\section*{Elastic scattering of $150$~GeV muons on the electrons of a carbon target}

\subsection*{Problem}

A beam of unpolarised negative muons of total energy $E=150\,\mathrm{GeV}$ and intensity $\Phi=5.0 \times 10^{7}\,\mathrm{s^{-1}}$ crosses a carbon target of areal density $\Sigma=3\,\mathrm{g\,cm^{-2}}$. Each atom has $Z=6$ electrons and the mass $m_{\mathrm C}=12\,\mathrm{amu}$. Take the rest energies $M=105.66\,\mathrm{MeV}$ for the muon and $m=0.5110\,\mathrm{MeV}$ for the electron, the fine-structure constant $\alpha=1/137.036$, and $\hbar c=1.973 \times 10^{-14}\,\mathrm{GeV\,cm}$.

Work with three premises. The amplitude for $e^-\mu^-\to e^-\mu^-$ is taken at tree level in quantum electrodynamics, with both particles point-like Dirac fermions whose final spins are not observed. The target is modelled as a collection of free, unpolarised electrons at rest. The muons have the energy $E$ throughout the target, and the yields from different electrons add.

\begin{enumerate}
\item[(a)] Derive the spin-averaged squared amplitude, keeping both masses.
\item[(b)] Obtain the invariant cross section $d\sigma/dt$, and find its limits for vanishing masses and for an infinitely heavy muon.
\item[(c)] Find the centre-of-mass energy, the largest kinetic energy $T_{\max}$ that an electron can receive, the laboratory angles of both particles as functions of the electron's kinetic energy $T$, and the largest deflection of the muon.
\item[(d)] Derive the spectrum $d\sigma/dT$ and evaluate it at $T=1$, $10$, $50$ and $100\,\mathrm{GeV}$ and at $T_{\max}$. Compute the cross sections and the rates for recoil electrons above the thresholds $T_1=1\,\mathrm{GeV}$ and $T_2=100\,\mathrm{GeV}$.
\item[(e)] Determine by what factors the two limiting formulas of part (b) would change these cross sections.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Conventions and invariants}

We set $\hbar=c=1$ in the algebra, so that masses and momenta are energies. A cross section obtained in $\mathrm{GeV^{-2}}$ becomes an area on multiplication by $(\hbar c)^2$. Charges are in Heaviside--Lorentz units, $e^2=4\pi\alpha$. The metric is $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, the Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, and $\hat a$ stands for $\gamma^\mu a_\mu$. One-particle states are normalised to twice their energy per unit volume, so that the spinors of a particle of mass $m$ and four-momentum $k$ satisfy $\sum_{\mathrm{spin}}u(k)\bar u(k)=\hat k+m$.

Let $k$ and $k'$ be the initial and final four-momenta of the electron, and $P$ and $P'$ those of the muon, with $k+P=k'+P'$. We define
\begin{equation}
s=(k+P)^2,\qquad t=(k-k')^2,\qquad u=(k-P')^2,\qquad S=m^2+M^2 .
\end{equation}
Expanding the squares with the mass-shell conditions and momentum conservation gives all the scalar products:
\begin{equation}
\begin{aligned}
2k\cdot P&=2k'\cdot P'=s-S, & 2k\cdot k'&=2m^2-t,\\
2k\cdot P'&=2k'\cdot P=S-u, & 2P\cdot P'&=2M^2-t .
\end{aligned}
\label{eq:emu-products}
\end{equation}
The product of $k$ with the relation $k+P=k'+P'$ then yields
\begin{equation}
s+t+u=2S .
\label{eq:emu-sum}
\end{equation}

\subsubsection*{(a) The squared amplitude}

The electromagnetic vertex does not turn an electron into a muon, so at order $e^2$ there is a single diagram, in which the two fermion lines exchange a photon of squared four-momentum $t$. Each vertex of a particle of charge $-e$ supplies $ie\gamma^\mu$, and the photon propagator in Feynman gauge is $-ig_{\mu\nu}/t$. Their product with the external spinors is $i\mathcal M$, where
\begin{equation}
\mathcal M=\frac{e^2}{t}\,
\bigl[\bar u(k')\gamma^\mu u(k)\bigr]\,
\bigl[\bar u(P')\gamma_\mu u(P)\bigr].
\end{equation}
We sum $|\mathcal M|^2$ over the final spins and average over the initial ones, which gives a factor $1/2$ for each incoming particle. Since $[\bar u(k')\gamma^\nu u(k)]^*=\bar u(k)\gamma^\nu u(k')$, the spin sums close each fermion line into a trace:
\begin{equation}
\overline{|\mathcal M|^2}=\frac{e^4}{t^2}\,L^{\mu\nu}W_{\mu\nu},
\end{equation}
with
\begin{equation}
L^{\mu\nu}=\tfrac12\operatorname{Tr}\bigl[(\hat k'+m)\gamma^\mu(\hat k+m)\gamma^\nu\bigr],\qquad
W_{\mu\nu}=\tfrac12\operatorname{Tr}\bigl[(\hat P'+M)\gamma_\mu(\hat P+M)\gamma_\nu\bigr].
\end{equation}
The trace of an odd number of Dirac matrices vanishes, which removes the terms linear in a mass. The remaining terms follow from $\operatorname{Tr}(\gamma^\mu\gamma^\nu)=4g^{\mu\nu}$ and
\begin{equation}
\operatorname{Tr}(\gamma^\rho\gamma^\mu\gamma^\sigma\gamma^\nu)
=4\bigl(g^{\rho\mu}g^{\sigma\nu}-g^{\rho\sigma}g^{\mu\nu}+g^{\rho\nu}g^{\mu\sigma}\bigr).
\end{equation}
In $L^{\mu\nu}$ the metric tensor appears with the coefficient $2(m^2-k\cdot k')$, which equals $t$ by Eq.~\eqref{eq:emu-products}. The same holds for the muon, so
\begin{equation}
\begin{aligned}
L^{\mu\nu}&=2\Bigl(k'^\mu k^\nu+k'^\nu k^\mu+\frac t2\,g^{\mu\nu}\Bigr),\\
W_{\mu\nu}&=2\Bigl(P'_\mu P_\nu+P'_\nu P_\mu+\frac t2\,g_{\mu\nu}\Bigr).
\end{aligned}
\end{equation}
Contracting the two tensors with $g^{\mu\nu}g_{\mu\nu}=4$ gives
\begin{equation}
L^{\mu\nu}W_{\mu\nu}=4\bigl[2(k\cdot P)(k'\cdot P')+2(k\cdot P')(k'\cdot P)
+t\,k\cdot k'+t\,P\cdot P'+t^2\bigr].
\end{equation}
By Eq.~\eqref{eq:emu-products} the first two terms in the bracket are $(s-S)^2/2$ and $(u-S)^2/2$. The last three add up to $t(m^2-t/2)+t(M^2-t/2)+t^2=tS$. Hence
\begin{equation}
\boxed{\;\overline{|\mathcal M|^2}=\frac{2e^4}{t^2}\Bigl[(s-S)^2+(u-S)^2+2tS\Bigr].\;}
\label{eq:emu-M2}
\end{equation}
For a positive muon the spin sums replace $M$ by $-M$ and interchange $P$ and $P'$ in the muon trace. The tensor $W_{\mu\nu}$ is unchanged by both operations, so Eq.~\eqref{eq:emu-M2} holds for either charge of the beam.

\subsubsection*{(b) The cross section and its limits}

The cross section is $\overline{|\mathcal M|^2}$ times the two-body phase space, divided by the flux factor $4\sqrt{(k\cdot P)^2-m^2M^2}=2\sqrt\lambda$, where
\begin{equation}
\lambda=(s-S)^2-4m^2M^2 .
\end{equation}
In the centre-of-mass frame both particles have a momentum of magnitude $k_*$, before and after the collision, and energies $\varepsilon_*$ and $E_*$ with $\varepsilon_*+E_*=\sqrt s$. There $k\cdot P=\varepsilon_*E_*+k_*^2$, from which $\lambda=4sk_*^2$ and the flux factor is $4k_*\sqrt s$. The momentum delta function removes the integral over the final muon momentum. The energy delta function removes the radial integral over the electron momentum and supplies the inverse of $d(\varepsilon_*+E_*)/dk_*=k_*\sqrt s/(\varepsilon_*E_*)$. The phase space that remains is
\begin{equation}
\frac{k_*^2\,d\Omega_*}{16\pi^2\varepsilon_*E_*}\,\frac{\varepsilon_*E_*}{k_*\sqrt s}
=\frac{k_*\,d\Omega_*}{16\pi^2\sqrt s},
\end{equation}
and therefore
\begin{equation}
\frac{d\sigma}{d\Omega_*}=\frac{\overline{|\mathcal M|^2}}{64\pi^2s}.
\label{eq:emu-cm}
\end{equation}
The scattering angle $\theta_*$ fixes $t=-4k_*^2\sin^2(\theta_*/2)$, so that $t$ covers the interval
\begin{equation}
-\frac{\lambda}{s}\le t\le0 .
\label{eq:emu-range}
\end{equation}
After integration over the azimuth, $d\Omega_*=\pi\,|dt|/k_*^2$, and Eq.~\eqref{eq:emu-cm} becomes $d\sigma/dt=\overline{|\mathcal M|^2}/(16\pi\lambda)$.

We eliminate $u$ with Eq.~\eqref{eq:emu-sum}, which gives $u-S=-(s-S+t)$. The bracket of Eq.~\eqref{eq:emu-M2} then equals $2[(s-S)^2+st+t^2/2]$. We also introduce the speed $\beta$ of either particle in the rest frame of the other. It obeys $k\cdot P=mM/\sqrt{1-\beta^2}$, that is, $\beta^2=\lambda/(s-S)^2$. With $e^4=16\pi^2\alpha^2$ the result is
\begin{equation}
\frac{d\sigma}{dt}=\frac{4\pi\alpha^2}{\beta^2t^2}\,G,\qquad
G=1+\frac{st+t^2/2}{(s-S)^2}.
\label{eq:emu-dsdt}
\end{equation}

\paragraph{Vanishing masses.} Let $m,M\to0$ at fixed $s$ and $\theta_*$. Then $S\to0$, $\beta\to1$, $t\to-s\sin^2(\theta_*/2)$ and $u\to-s\cos^2(\theta_*/2)$. Equations~\eqref{eq:emu-M2} and \eqref{eq:emu-cm} give
\begin{equation}
\frac{d\sigma}{d\Omega_*}=\frac{\alpha^2}{2s}\,\frac{s^2+u^2}{t^2}
=\frac{\alpha^2}{2s}\,\frac{1+\cos^4(\theta_*/2)}{\sin^4(\theta_*/2)} .
\end{equation}
In the form of Eq.~\eqref{eq:emu-dsdt} this limit corresponds to $\beta=1$ and to the factor
\begin{equation}
G_0=1+\frac ts+\frac{t^2}{2s^2}.
\label{eq:emu-G0}
\end{equation}

\paragraph{Infinitely heavy muon.} In the rest frame of the incoming muon let the electron have energy $\varepsilon$ and momentum $\kappa=\beta\varepsilon$, and let it be deflected by the angle $\theta$. In this frame $s-S=2M\varepsilon$, so
\begin{equation}
G=1+\frac{s}{M^2}\,\frac{t}{4\varepsilon^2}+\frac{t^2}{8M^2\varepsilon^2},\qquad
\frac{s}{M^2}=1+\frac{2\varepsilon}{M}+\frac{m^2}{M^2}.
\end{equation}
Now let $M\to\infty$ at fixed $\varepsilon$ and $\theta$. Because $|t|\le4\kappa^2$, the recoil energy $-t/(2M)$ of the muon tends to zero, the electron keeps the magnitude of its momentum, and $t\to-4\kappa^2\sin^2(\theta/2)$. The factor $G$ tends to
\begin{equation}
G_{\mathrm M}=1+\frac{t}{4\varepsilon^2}=1-\beta^2\sin^2\frac\theta2 .
\label{eq:emu-GM}
\end{equation}
With $|dt|=\kappa^2\,d\Omega/\pi$, Eq.~\eqref{eq:emu-dsdt} becomes the Mott formula,
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\alpha^2}{4\beta^2\kappa^2\sin^4(\theta/2)}
\Bigl(1-\beta^2\sin^2\frac\theta2\Bigr).
\end{equation}

\subsubsection*{(c) Laboratory kinematics}

In the laboratory $k=(m,\mathbf 0)$, and the muon has the momentum $p=\sqrt{E^2-M^2}$ and the speed $\beta=p/E$. The electron leaves with the energy $m+T$, so that $k\cdot k'=m(m+T)$. The invariants are
\begin{equation}
s=S+2mE,\qquad t=-2mT,\qquad \lambda=4m^2p^2 .
\label{eq:emu-lab}
\end{equation}
The data give $1-\beta^2=M^2/E^2=4.96 \times 10^{-7}$ and
\begin{equation}
s=0.01116\,\mathrm{GeV^2}+0.15330\,\mathrm{GeV^2}
=0.16446\,\mathrm{GeV^2}.
\end{equation}
The centre-of-mass energy is thus $\sqrt s=405.5\,\mathrm{MeV}$, and $k_*=mp/\sqrt s=189.0\,\mathrm{MeV}$. The lower end of the interval \eqref{eq:emu-range}, reached at $\theta_*=\pi$, is $t=-0.1429\,\mathrm{GeV^2}$. It corresponds to the largest energy transfer,
\begin{equation}
T_{\max}=\frac{2mp^2}{s}
=\frac{2\,(5.110 \times 10^{-4}\,\mathrm{GeV})\,(150.0\,\mathrm{GeV})^2}{0.1645\,\mathrm{GeV^2}}
=139.8\,\mathrm{GeV},
\label{eq:emu-Tmax}
\end{equation}
which is the fraction $0.932$ of the beam energy.

Let $\theta_e$ and $\theta_\mu$ be the angles of the outgoing particles to the beam axis. The mass-shell condition $(P+k-k')^2=M^2$ reads $2P\cdot(k-k')+t=0$, and it fixes the longitudinal momentum of the electron:
\begin{equation}
|\mathbf k'|\cos\theta_e=\frac{(E+m)T}{p},\qquad |\mathbf k'|^2=T(T+2m).
\label{eq:emu-long}
\end{equation}
The two particles carry opposite transverse momenta of a common magnitude $p_\perp$. Subtracting the square of the longitudinal component from $|\mathbf k'|^2$, and using $(E+m)^2-p^2=s$, we find
\begin{equation}
p_\perp^2=2mT-\frac{sT^2}{p^2}=2mT\Bigl(1-\frac{T}{T_{\max}}\Bigr).
\end{equation}
The outgoing muon has the energy $E-T$ and the squared momentum $p'^2=(E-T)^2-M^2$. Division of $p_\perp^2$ by the squared momentum of each particle gives
\begin{equation}
\sin^2\theta_e=\frac{2m\,(1-T/T_{\max})}{T+2m},\qquad
\sin^2\theta_\mu=\frac{2mT\,(1-T/T_{\max})}{(E-T)^2-M^2}.
\label{eq:emu-angles}
\end{equation}
Both angles are acute. For the electron this follows from Eq.~\eqref{eq:emu-long}. The longitudinal momentum of the muon, $p-(E+m)T/p$, is smallest at $T_{\max}$, where it has the positive value $p(M^2-m^2)/s$.

The angle $\theta_e$ decreases monotonically with $T$, so a threshold in energy is equivalent to a cone around the beam. The electrons with $T>T_1$ are those with $\theta_e<0.0318\,\mathrm{rad}$, and the electrons with $T>T_2$ are those with $\theta_e<0.00171\,\mathrm{rad}$.

The muon angle vanishes at both ends of the range of $T$. To find its maximum we use $m^2p^2+M^2s=(mE+M^2)^2$, which turns the following difference into a square:
\begin{equation}
m^2p'^2-M^2p_\perp^2=\Bigl[mp-\frac{(mE+M^2)\,T}{p}\Bigr]^2\ge0 .
\end{equation}
Hence $\sin\theta_\mu\le m/M$, with equality at
\begin{equation}
T=\frac{mp^2}{mE+M^2}=130.9\,\mathrm{GeV}.
\end{equation}
This energy lies below $T_{\max}$ because $m<M$. The largest deflection of the muon is therefore $\arcsin(m/M)=0.00484\,\mathrm{rad}$, independently of the beam energy.

\subsubsection*{(d) Recoil spectrum and rates}

We insert Eq.~\eqref{eq:emu-lab} into Eq.~\eqref{eq:emu-dsdt} and use $|dt|=2m\,dT$. The term of $G$ linear in $t$ becomes $-sT/(2mE^2)$, which is $-\beta^2T/T_{\max}$ by Eq.~\eqref{eq:emu-Tmax}, and the quadratic term becomes $T^2/(2E^2)$. With the factor $(\hbar c)^2$ restored,
\begin{equation}
\boxed{\;\frac{d\sigma}{dT}=\frac{C}{T^2}\,G,\qquad
G=1-\beta^2\frac{T}{T_{\max}}+\frac{T^2}{2E^2},\qquad
C=\frac{2\pi\alpha^2(\hbar c)^2}{m\beta^2}.\;}
\label{eq:emu-spectrum}
\end{equation}
The constant in front has the value
\begin{equation}
C=\frac{2\pi\,(1.973 \times 10^{-14}\,\mathrm{GeV\,cm})^2}{(137.036)^2\,(5.110 \times 10^{-4}\,\mathrm{GeV})\,\beta^2}
=2.550 \times 10^{-28}\,\mathrm{GeV\,cm^2}.
\end{equation}
We write $G=1-aT+bT^2$, with
\begin{equation}
a=\frac{s}{2mE^2}=0.007152\,\mathrm{GeV^{-1}},\qquad
b=\frac{1}{2E^2}=2.222 \times 10^{-5}\,\mathrm{GeV^{-2}}.
\end{equation}
The slope $dG/dT=(T-s/2m)/E^2$ is negative throughout the physical range, since $T<E<s/(2m)$. Thus $G$ falls monotonically from $1$ at $T=0$ to the positive value
\begin{equation}
G(T_{\max})=\frac{M^2}{E^2}+\frac{T_{\max}^2}{2E^2}=0.434.
\end{equation}
Equations~\eqref{eq:emu-lab}, \eqref{eq:emu-angles} and \eqref{eq:emu-spectrum} give the following values, the last row being that of $T_{\max}$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (GeV) & $-t$ ($\mathrm{GeV^2}$) & $\theta_e$ (rad) & $\theta_\mu$ (rad) & $G$ & $d\sigma/dT$ ($\mathrm{cm^2/GeV}$)\\
\hline
$1$ & $0.00102$ & $0.0318$ & $2.14 \times 10^{-4}$ & $0.993$ & $2.53 \times 10^{-28}$\\
$10$ & $0.0102$ & $0.00974$ & $6.96 \times 10^{-4}$ & $0.931$ & $2.37 \times 10^{-30}$\\
$50$ & $0.0511$ & $0.00362$ & $0.00181$ & $0.698$ & $7.12 \times 10^{-32}$\\
$100$ & $0.102$ & $0.00171$ & $0.00341$ & $0.507$ & $1.29 \times 10^{-32}$\\
$139.8$ & $0.143$ & $0$ & $0$ & $0.434$ & $5.67 \times 10^{-33}$\\
\hline
\end{tabular}
\end{center}

The spectrum grows as $T^{-2}$ for $T\to0$, so a finite cross section requires a threshold $T_0>0$. Integrating Eq.~\eqref{eq:emu-spectrum} term by term from $T_0$ to $T_{\max}$ gives
\begin{equation}
\sigma(T_0)=C\left[\Bigl(\frac1{T_0}-\frac1{T_{\max}}\Bigr)
-a\ln\frac{T_{\max}}{T_0}+b\,(T_{\max}-T_0)\right].
\label{eq:emu-sigma}
\end{equation}
The bracket is an inverse energy, and its product with $C$ is an area. For the two thresholds, with the three terms in the order of Eq.~\eqref{eq:emu-sigma},
\begin{equation}
\begin{aligned}
\sigma(T_1)&=C\,\bigl[0.9928-0.0353+0.0031\bigr]\,\mathrm{GeV^{-1}}\\
&=2.45 \times 10^{-28}\,\mathrm{cm^2},\\
\sigma(T_2)&=C\,\bigl[0.002848-0.002397+8.85 \times 10^{-4}\bigr]\,\mathrm{GeV^{-1}}\\
&=3.40 \times 10^{-31}\,\mathrm{cm^2}.
\end{aligned}
\end{equation}
The term in $b$ supplies the fraction $0.0032$ of the first cross section and the fraction $0.66$ of the second.

The number of target electrons per unit area is
\begin{equation}
N_e=\frac{Z\,\Sigma}{m_{\mathrm C}}
=\frac{6\times3\,\mathrm{g\,cm^{-2}}}{1.993 \times 10^{-23}\,\mathrm g}
=9.03 \times 10^{23}\,\mathrm{cm^{-2}}.
\end{equation}
By the third premise, the mean number of collisions above threshold per incident muon is $N_e\sigma$. It equals $2.21 \times 10^{-4}$ for $T_1$ and $3.08 \times 10^{-7}$ for $T_2$. Multiplication by the beam intensity gives the rates in the model target:
\begin{equation}
\begin{aligned}
R(T_1)&=\Phi N_e\,\sigma(T_1)=1.11 \times 10^{4}\,\mathrm{s^{-1}},\\
R(T_2)&=\Phi N_e\,\sigma(T_2)=15.4\,\mathrm{s^{-1}}.
\end{aligned}
\end{equation}

\subsubsection*{(e) Comparison with the limiting formulas}

We evaluate each limiting form of $d\sigma/dt$ at $t=-2mT$ and integrate it over the same interval, from $T_0$ to the $T_{\max}$ of Eq.~\eqref{eq:emu-Tmax}. Both forms are polynomials in $T$ of degree at most two divided by $T^2$, so Eq.~\eqref{eq:emu-sigma} applies with new constants.

The massless formula, Eq.~\eqref{eq:emu-G0}, is taken at the actual value of $s$. Its constants are
\begin{equation}
C_0=\beta^2C,\qquad a_0=\frac{2m}{s},\qquad b_0=\frac{2m^2}{s^2}.
\end{equation}
Comparison of Eqs.~\eqref{eq:emu-dsdt} and \eqref{eq:emu-G0} shows that $1-G=\rho\,(1-G_0)$, or
\begin{equation}
G_0-G=(\rho-1)(1-G_0),\qquad \rho=\Bigl(1-\frac Ss\Bigr)^{-2}.
\label{eq:emu-diff0}
\end{equation}
The parameter that governs this difference is $S/s$. Although the beam has $E/M=1420$, the small mass of the target particle keeps $s$ down to the value found in part (c), and $S/s=0.0679$ gives $\rho=1.151$.

The Mott formula, Eq.~\eqref{eq:emu-GM}, is taken at the actual energy of the electron in the rest frame of the muon. From $s-S=2M\varepsilon=2mE$ this energy is $\varepsilon=mE/M=725\,\mathrm{MeV}$. The ratio $\varepsilon/M$, which tends to zero in the Mott limit, is here $6.87$. The constants are
\begin{equation}
C_{\mathrm M}=C,\qquad a_{\mathrm M}=\frac{m}{2\varepsilon^2}=\frac{M^2}{2mE^2},\qquad b_{\mathrm M}=0 .
\end{equation}
Since $s-M^2=m(2E+m)$, the difference from the full factor is
\begin{equation}
G_{\mathrm M}-G=\frac TE\Bigl(1-\frac{T-m}{2E}\Bigr),
\label{eq:emu-diffM}
\end{equation}
and it is governed by the fraction $T/E$ of the beam energy that the electron receives.

Denoting the integrated limiting formulas by $\sigma_0$ and $\sigma_{\mathrm M}$, we obtain the following ratios to the cross section with both masses.

\begin{center}
\begin{tabular}{cccc}
\hline
$T_0$ (GeV) & $\sigma$ ($\mathrm{cm^2}$) & $\sigma_0/\sigma$ & $\sigma_{\mathrm M}/\sigma$\\
\hline
$1$ & $2.45 \times 10^{-28}$ & $1.004$ & $1.031$\\
$100$ & $3.40 \times 10^{-31}$ & $1.149$ & $2.011$\\
\hline
\end{tabular}
\end{center}

Both limiting formulas overestimate both cross sections. The differences \eqref{eq:emu-diff0} and \eqref{eq:emu-diffM} vanish as $T\to0$, and the weight $T^{-2}$ favours energies near the threshold. For the threshold $T_1$ the massless formula is accordingly high by less than one per cent and the Mott formula by less than five per cent. Above $T_2$ every collision transfers more than half of the beam energy; there the massless formula is high by more than a tenth, and the Mott formula gives about twice the cross section that follows from Eq.~\eqref{eq:emu-M2}.

How far do the limiting formulas depart from the full spectrum as the recoil energy grows? The figure shows the factors $G$, $G_0$ and $G_{\mathrm M}$ against $T$ up to $T_{\max}$, at the fixed beam energy $E=150\,\mathrm{GeV}$. All three start from $1$, but while $G$ falls to $0.434$ at $T_{\max}$ and $G_0$ follows it down to $0.509$, the Mott factor drops only to $0.932$ and is about twice $G$ in the range above $T_2$.

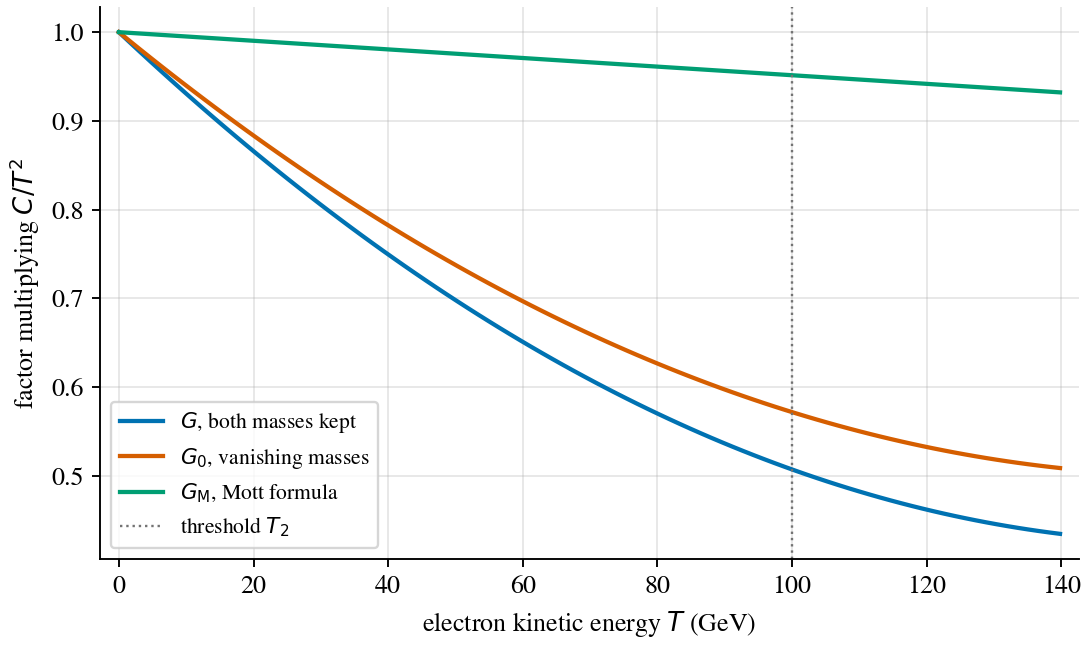

